A parallel-sided, free-standing film of perfect silicon is rocked through its 004 reflection, with the reflecting planes parallel to the surface. The black curve adds the waves from all the planes, each scattering equally and only once. The wavelength is $\lambda=0.15406$ nm and the plane spacing $d=0.1358$ nm; the number of planes $N$ is not given.

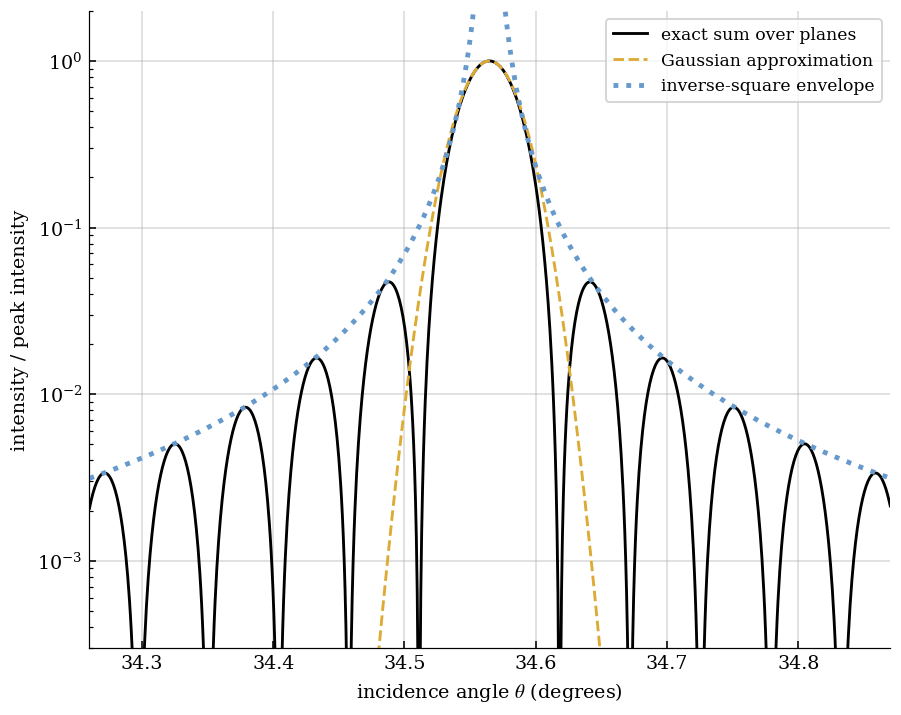

**Exercise**

(a) Take the fourth side maximum to the right of the main peak. How many planes, scattering exactly in phase, would give the same intensity?

(b) The dotted envelope touches the curve near this maximum. What equivalent number of planes would the envelope give at the same angle if the film were twice as thick?

**Solution**

(a) First find $N$. Minima are spaced by $\Delta\theta=\lambda/(2Nd\cos\theta_B)$, where $\theta_B$ is the angle of the main peak. The fifth minima on either side lie near $34.30^\circ$ and $34.83^\circ$. They are ten spacings apart, because the gap across the main peak counts twice. Hence $\Delta\theta\approx0.053^\circ=9.25\times10^{-4}$ rad, and with $\cos\theta_B\approx0.823$

$$Nd\approx\frac{0.15406}{2\times0.823\times9.25\times10^{-4}}\approx101\ \text{nm},\qquad N\approx740.$$

At the main peak all $N$ planes are in phase, so the intensity there is proportional to $N^2$. The chosen maximum reaches about $5\times10^{-3}$ of it. Amplitude goes as the square root:

$$n\approx740\sqrt{0.005}\approx52.$$

About fifty planes would do.

(b) Still about fifty. Doubling $N$ doubles the peak amplitude, but at a fixed angle it also doubles the phase mismatch accumulated through the film. The envelope's amplitude relative to the peak therefore halves, and the product is unchanged.

The geometric sum shows why:

$$\sum_{j=0}^{N-1}e^{ij\varphi}=\frac{1}{1-e^{i\varphi}}-\frac{e^{iN\varphi}}{1-e^{i\varphi}},$$

where $\varphi$ is the phase step between neighbouring planes. Away from the peak, only two waves of equal size remain, one assigned to each face of the film. Each is worth about 26 planes here, and on the envelope they add in phase. Thickness sets how quickly they alternate between adding and cancelling, not how strong they are.